\section*{The AC to DC ratio in reaction-diffusion theory: comments in the margin}

\paragraph{Statement under comment.}
A transistor is stressed periodically with period $T$. In each period the stress is on for the time $dT$ and off for the time $(1-d)T$, with $0<d\le 1$. Let $N_{\mathrm{ac}}(t)$ be the number of interface traps per area after the total time $t$, off phases included, and $N_{\mathrm{dc}}(t)$ the number after the same time under uninterrupted stress. If the DC law is $N_{\mathrm{dc}}\propto t^{n}$, then
\begin{equation}
\lim_{t/T\to\infty}\frac{N_{\mathrm{ac}}(t)}{N_{\mathrm{dc}}(t)}=d^{\,2n}.
\label{claim}
\end{equation}
The exponent is $2n=1/2$ when atomic hydrogen diffuses and $2n=1/3$ when molecular hydrogen diffuses. The period does not appear on the right. The comments below derive the statement and bound the deviation from it after a finite number of cycles.

\paragraph{Comment 1: the premises.}
Stress breaks passivated bonds at the interface $x=0$. Each broken bond leaves one trap and releases one hydrogen atom. The hydrogen moves into the half-space $x>0$ as the species $\mathrm{H}_m$, with $m=1$ for atoms and $m=2$ for molecules. The premises are these.
\begin{enumerate}
\item The switching function $s(t)$ equals 1 while the stress is on and 0 while it is off. Each period begins with its on phase. At a switching instant $s$ takes the value of the phase that ends there.
\item With $N$ the trap density, $N_0$ the density of bonds, and $h$ the concentration of atomic hydrogen at the interface, the reaction obeys
\begin{equation}
\frac{dN}{dt}=s\,k_F(N_0-N)-k_R N h .
\label{rate}
\end{equation}
\item The reaction is in quasi-equilibrium in both phases: the left side of (\ref{rate}) is dropped against the separate terms on the right during stress, and the limit of fast repassivation is taken when stress is off. Also $N\ll N_0$.
\item The concentration $u(x,t)$ of $\mathrm{H}_m$ obeys the linear diffusion equation with constant $D$. The half-space is initially free of this hydrogen, and $u$ vanishes for $x\to\infty$.
\item All released hydrogen is stored as $\mathrm{H}_m$. For $m=2$ the interface reaction $2\mathrm{H}\rightleftharpoons\mathrm{H}_2$ is in equilibrium, so that $u(0,t)=K_2h^2$.
\item $N$ starts from zero, is continuous, is positive for $t>0$, and within each phase is continuously differentiable up to the end of that phase.
\end{enumerate}

\paragraph{Comment 2: what the interface prescribes.}
Divide (\ref{rate}) by $k_R$ and let $k_R\to\infty$ at a fixed ratio $k_F/k_R$. The left side disappears, and with $N\ll N_0$ there remains
\begin{equation}
N h=s\,\frac{k_FN_0}{k_R}.
\label{qe}
\end{equation}
In an off phase the right side is zero. Since $N>0$, it follows that $h=0$: the interface absorbs every hydrogen atom that arrives. For both species (\ref{qe}) gives
\begin{equation}
u(0,t)=s(t)\,A\,N(t)^{-m},
\label{surface}
\end{equation}
with $A=k_FN_0/k_R$ for $m=1$ and $A=K_2(k_FN_0/k_R)^2$ for $m=2$. Here $s^2=s$ was used. The surface concentration therefore depends on the number of traps already made. This feedback is the reason why the final ratio is not simply $d$.

\paragraph{Comment 3: from surface concentration to trap number.}
Conservation of hydrogen atoms gives
\begin{equation}
N(t)=m\int_0^\infty u(x,t)\,dx .
\label{cons}
\end{equation}
Take the Laplace transform in time, with variable $\zeta$ and a hat for transformed functions. The diffusion equation becomes $\zeta\hat u=D\,\partial_x^2\hat u$, because $u$ is initially zero. Its solution that decays for large $x$ is
\begin{equation}
\hat u(x,\zeta)=\hat u(0,\zeta)\,e^{-x\sqrt{\zeta/D}},
\qquad
\int_0^\infty\hat u\,dx=\hat u(0,\zeta)\sqrt{\frac{D}{\zeta}} .
\end{equation}
The factor $\zeta^{-1/2}$ is the transform of $(\pi t)^{-1/2}$, and a product of transforms belongs to a convolution. With (\ref{surface}) and (\ref{cons}) the whole problem becomes one equation for one function of time:
\begin{equation}
N(t)=\kappa\int_0^t\frac{s(\tau)\,N(\tau)^{-m}}{\sqrt{t-\tau}}\,d\tau,
\qquad \kappa=mA\sqrt{\frac{D}{\pi}} .
\label{volterra}
\end{equation}
Diffusion is linear in the surface concentration, but (\ref{volterra}) is nonlinear in $N$. Linearity permits the average of the kernel integral. It does not permit the DC trap number to be inserted on the right of the AC equation.

\paragraph{Comment 4: the DC exponent and its prefactor.}
Put $s=1$ and try $N=Bt^n$. The integral in (\ref{volterra}) is evaluated with $\tau=t\xi$:
\begin{equation}
\int_0^t\frac{\tau^{-mn}}{\sqrt{t-\tau}}\,d\tau
=t^{1/2-mn}\int_0^1\xi^{-mn}(1-\xi)^{-1/2}d\xi .
\label{power}
\end{equation}
Both sides of (\ref{volterra}) have the same power of $t$ if $n=1/2-mn$. Hence
\begin{equation}
n=\frac{1}{2(m+1)},\qquad q\equiv mn=\frac12-n .
\label{n}
\end{equation}
This is $n=1/4$, $q=1/4$ for H, and $n=1/6$, $q=1/3$ for $\mathrm{H}_2$. The last integral in (\ref{power}) is the beta function
\begin{equation}
\beta=\mathrm{B}\!\left(1-q,\frac12\right)
=\frac{\Gamma(1-q)\,\Gamma(1/2)}{\Gamma(3/2-q)} ,
\end{equation}
and equality of the prefactors requires $B=\kappa\beta B^{-m}$, or
\begin{equation}
N_{\mathrm{dc}}(t)=(\kappa\beta)^{1/(m+1)}\,t^n .
\label{dc}
\end{equation}

\paragraph{Comment 5: the averaged equation.}
Over a full period the mean of $s$ is $d$. Replace $s$ by $d$ in (\ref{volterra}) and call the solution $N_a$:
\begin{equation}
N_a(t)=\kappa d\int_0^t\frac{N_a(\tau)^{-m}}{\sqrt{t-\tau}}\,d\tau .
\label{avg}
\end{equation}
This is the DC equation with $\kappa d$ in place of $\kappa$. From (\ref{dc}),
\begin{equation}
N_a(t)=B_at^n,\qquad B_a=(\kappa d\beta)^{1/(m+1)},
\qquad \frac{N_a}{N_{\mathrm{dc}}}=d^{1/(m+1)}=d^{2n}.
\label{ratio}
\end{equation}
The duty factor multiplies the surface concentration at a given trap number. It does not multiply the DC surface concentration at a given time. In the averaged problem the surface concentration is $dAN_a^{-m}$, and its ratio to the DC value at the same time is
\begin{equation}
\frac{d\,N_a^{-m}}{N_{\mathrm{dc}}^{-m}}
=d\,d^{-m/(m+1)}=d^{1/(m+1)} .
\end{equation}
Fewer traps permit a higher hydrogen concentration during each on phase, and this partly offsets the factor $d$. The surface concentration and the trap number are reduced by the same factor, as linear diffusion requires for two surface histories that differ by a constant factor.

The solution (\ref{ratio}) of the averaged equation is plotted against the duty factor for both diffusing species, together with a ratio equal to $d$; the elapsed time drops out. On the logarithmic axes the curves are straight lines of slope $2n$, and both lie further above simple proportionality the smaller $d$ is. At $d=0.1$ the ratio is still 0.316 for H and 0.464 for $\mathrm{H}_2$.

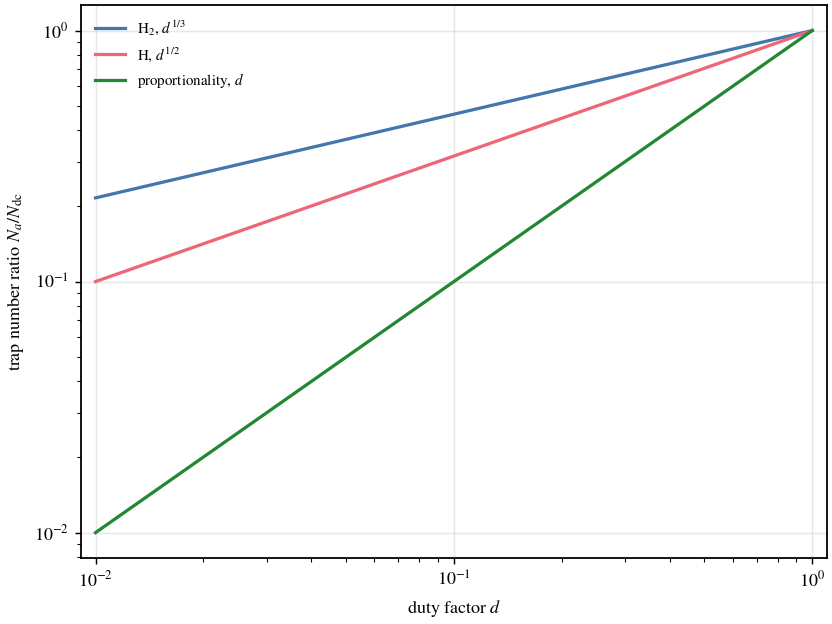

It remains to prove that $N_{\mathrm{ac}}$ approaches $N_a$. Comments 6 to 8 do this.

\paragraph{Comment 6: the error made by averaging.}
Let $w=N_{\mathrm{ac}}-N_a$. Subtract (\ref{avg}) from (\ref{volterra}), then add and subtract the term with $s\,N_a^{-m}$. The result is $w=v+r$ with
\begin{equation}
v(t)=\kappa\int_0^t\frac{f(\tau)}{\sqrt{t-\tau}}\,d\tau,
\qquad f=s\left(N_{\mathrm{ac}}^{-m}-N_a^{-m}\right),
\label{v}
\end{equation}
\begin{equation}
r(t)=\kappa\int_0^t\frac{[s(\tau)-d]\,N_a(\tau)^{-m}}{\sqrt{t-\tau}}\,d\tau
=\frac{B_a}{d\beta}\,J(t),
\label{r}
\end{equation}
\begin{equation}
J(t)=\int_0^t[s(\tau)-d]\,k(\tau)\,d\tau,\qquad k(\tau)=\tau^{-q}(t-\tau)^{-1/2}.
\end{equation}
The prefactor in (\ref{r}) follows from $\kappa B_a^{-m}=B_a/(d\beta)$. The term $r$ contains the known power law $N_a$ and can be bounded directly. The claim is
\begin{equation}
|J(t)|\le C\,\sqrt T\;t^{-q},\qquad C=2^q\left(3+\frac{1}{1-q}\right),
\qquad t>0 .
\label{J}
\end{equation}

For $t\le 2T$ use $|s-d|\le1$. Then $|J|\le\beta t^{1/2-q}\le\beta\sqrt{2T}\,t^{-q}$, and $\sqrt2\,\beta<C$ for both species.

For $t>2T$ divide the integral at $T$ and at $t-T$, and use $t-T>t/2$. The first part obeys
\begin{equation}
\left|\int_0^T(s-d)k\,d\tau\right|
\le\frac{T^{1-q}}{(1-q)\sqrt{t-T}}
\le\frac{2^q}{1-q}\sqrt T\,t^{-q}.
\end{equation}
The second inequality uses $(t-T)^{-1/2}\le\sqrt2\,t^{-1/2}$ and $(T/t)^{1/2-q}\le2^{q-1/2}$. The last part obeys
\begin{equation}
\left|\int_{t-T}^t(s-d)k\,d\tau\right|
\le 2\sqrt T\,(t-T)^{-q}\le 2\cdot2^q\sqrt T\,t^{-q}.
\end{equation}
In the middle part the oscillation of $s-d$ matters. Its integral $S(\tau)=\int_0^\tau(s-d)\,d\tau'$ rises from 0 to $d(1-d)T$ in each on phase and returns to 0 in the off phase, so $0\le S\le T/4$. Integration by parts gives
\begin{equation}
\left|\int_T^{t-T}(s-d)k\,d\tau\right|
\le\frac T4\left[k(T)+k(t-T)+\int_T^{t-T}|k'|\,d\tau\right].
\end{equation}
The logarithmic derivative $k'/k=-q/\tau+1/[2(t-\tau)]$ increases with $\tau$. Hence $k$ first falls and then rises, or does one of the two, and the integral of $|k'|$ is at most $k(T)+k(t-T)$. Each of these two values is at most $2^qT^{-1/2}t^{-q}$, by the inequalities already used. The middle part is therefore at most $2^q\sqrt T\,t^{-q}$. The three parts add up to (\ref{J}).

Together (\ref{r}) and (\ref{J}) state
\begin{equation}
|r(t)|\le M\,t^{-q},\qquad M=\frac{B_aC\sqrt T}{d\beta}.
\label{rbound}
\end{equation}

\paragraph{Comment 7: a derivative of order one half.}
The term $v$ contains the unknown $N_{\mathrm{ac}}$. To control its sign, define for a function $y$ that is integrable at $t=0$
\begin{equation}
\mathcal{D}y(t)=\frac1\pi\frac{d}{dt}\int_0^t\frac{y(\tau)}{\sqrt{t-\tau}}\,d\tau ,
\end{equation}
with the derivative taken from the left at switching instants. Two properties are needed.

First, $\mathcal D$ undoes the integral in (\ref{v}). Insert $v$, exchange the order of integration, and use
\begin{equation}
\int_\sigma^t\frac{d\tau}{\sqrt{(t-\tau)(\tau-\sigma)}}=\mathrm{B}\!\left(\frac12,\frac12\right)=\pi .
\end{equation}
This gives $\mathcal{D}v=\kappa f$.

Second, write $y(\tau)=y(t)-[y(t)-y(\tau)]$ under the integral:
\begin{equation}
\int_0^t\frac{y(\tau)}{\sqrt{t-\tau}}\,d\tau
=2\sqrt t\,y(t)-\int_0^t\frac{y(t)-y(\tau)}{\sqrt{t-\tau}}\,d\tau .
\end{equation}
On differentiation the two terms $2\sqrt t\,y'(t)$ cancel. The upper limit contributes nothing, because $y(t)-y(\tau)$ vanishes linearly there. The result is
\begin{equation}
\mathcal{D}y(t)=\frac1\pi\left[\frac{y(t)}{\sqrt t}
+\frac12\int_0^t\frac{y(t)-y(\tau)}{(t-\tau)^{3/2}}\,d\tau\right].
\label{marchaud}
\end{equation}
If $y(t)$ is positive and no earlier value exceeds it, both terms are nonnegative and the first is positive. Hence $\mathcal{D}y(t)>0$ at such a point.

\paragraph{Comment 8: a bound on the feedback term.}
The comparison function $\varphi(t)=t^{-q}$ has, by (\ref{power}) and (\ref{n}),
\begin{equation}
\mathcal{D}\varphi=\frac1\pi\frac{d}{dt}\left(\beta t^{n}\right)
=\frac{n\beta}{\pi}\,t^{n-1}>0 .
\end{equation}
Suppose that $y=v-M\varphi$ is positive at some time $t_1$. Near $t=0$ the function $v$ is bounded and $-M\varphi\to-\infty$. So $y$ has a positive maximum over $0<t\le t_1$, at a time $t_*$. There $\mathcal{D}y>0$ by comment 7, and
\begin{equation}
\kappa f(t_*)=\mathcal{D}v(t_*)=\mathcal{D}y(t_*)+M\,\mathcal{D}\varphi(t_*)>0 .
\end{equation}
By the definition of $f$ in (\ref{v}) this requires $s=1$ and $N_{\mathrm{ac}}<N_a$, that is $w(t_*)<0$. But then $v=w-r<|r|\le M\varphi$ at $t_*$, so $y(t_*)<0$. This is a contradiction, and $v\le M\varphi$ at all times.

The same argument for $-v-M\varphi$ reverses every sign: a positive maximum would require $f<0$, hence $w>0$, hence $-v=r-w<M\varphi$. Therefore $|v|\le M\varphi$. With $w=v+r$ and (\ref{rbound}), $|w|\le2Mt^{-q}$. Division by $N_a=B_at^n$ and $q+n=1/2$ give
\begin{equation}
\left|\frac{N_{\mathrm{ac}}(t)}{d^{\,2n}N_{\mathrm{dc}}(t)}-1\right|
\le\varepsilon,\qquad
\varepsilon=\frac{2C}{d\,\beta}\sqrt{\frac Tt}.
\label{final}
\end{equation}
For $t/T\to\infty$ the right side tends to zero, which proves (\ref{claim}). For $d=1$ one has $s-d=0$ and $r=0$, so the argument works with every $M>0$ and gives $w=0$. The power law (\ref{dc}) is thus the one solution of the DC equation under the stated premises.

\paragraph{Comment 9: what ``independent of frequency'' means.}
The bound (\ref{final}) contains the period through $t/T$, the number of elapsed cycles. Two periods $T_1$ and $T_2$ lead to trap numbers at the same time $t$ that differ by at most $(\varepsilon_1+\varepsilon_2)\,d^{2n}N_{\mathrm{dc}}(t)$. The difference disappears relative to the trap number when both cycle counts grow.

The bound holds at every instant of a cycle. A reading at the end of an on phase and one at the end of the following off phase have the same limiting ratio to the DC value. The traps repassivated in a single off phase thus become a vanishing fraction of the total.

\paragraph{Comment 10: equal stress time is a different comparison.}
After the time $t$ the AC device has been under stress for about $dt$, with a difference of at most $T/4$ by the bound on $S$. A DC device stressed for the time $dt$ has $N_{\mathrm{dc}}(dt)=d^nN_{\mathrm{dc}}(t)$. Hence
\begin{equation}
\lim_{t/T\to\infty}\frac{N_{\mathrm{ac}}(t)}{N_{\mathrm{dc}}(dt)}=\frac{d^{2n}}{d^n}=d^n .
\end{equation}
One factor $d^n$ accounts for the shorter stress time. The second accounts for the off phases, in which the absorbing interface takes hydrogen back.

\paragraph{Comment 11: power-gated logic.}
Consider a model transistor in a logic block whose supply is connected for the fraction $d=0.1$ of each gating period. It is under stress while the supply is connected and unstressed while it is cut off. The threshold shift is taken as proportional to $N$. For uninterrupted stress of 10000 s the shift is an assumed 40 mV, for either diffusing species. The gating periods to be compared are $T_1=1$ ms and $T_2=0.01$ ms.

Equations (\ref{ratio}) and (\ref{final}) give the following values. The shift is the limiting one, $d^{2n}$ times the DC shift, and $\varepsilon_1$, $\varepsilon_2$ bound the relative deviation from it at the two periods.
\begin{center}
\begin{tabular}{lcc}
 & H & $\mathrm{H}_2$ \\
\hline
DC exponent $n$ & $1/4$ & $1/6$ \\
AC to DC ratio $d^{2n}$ & 0.316 & 0.464 \\
AC shift (mV) & 12.6 & 18.6 \\
$\varepsilon_1$ (percent) & 1.36 & 1.39 \\
$\varepsilon_2$ (percent) & 0.136 & 0.139 \\
\end{tabular}
\end{center}
For molecular hydrogen the shifts at the two gating periods differ by at most 0.283 mV, although the frequencies differ by a factor of 100. The reduction of the stress to a fraction 0.1 of the time leaves a fraction 0.464 of the DC shift.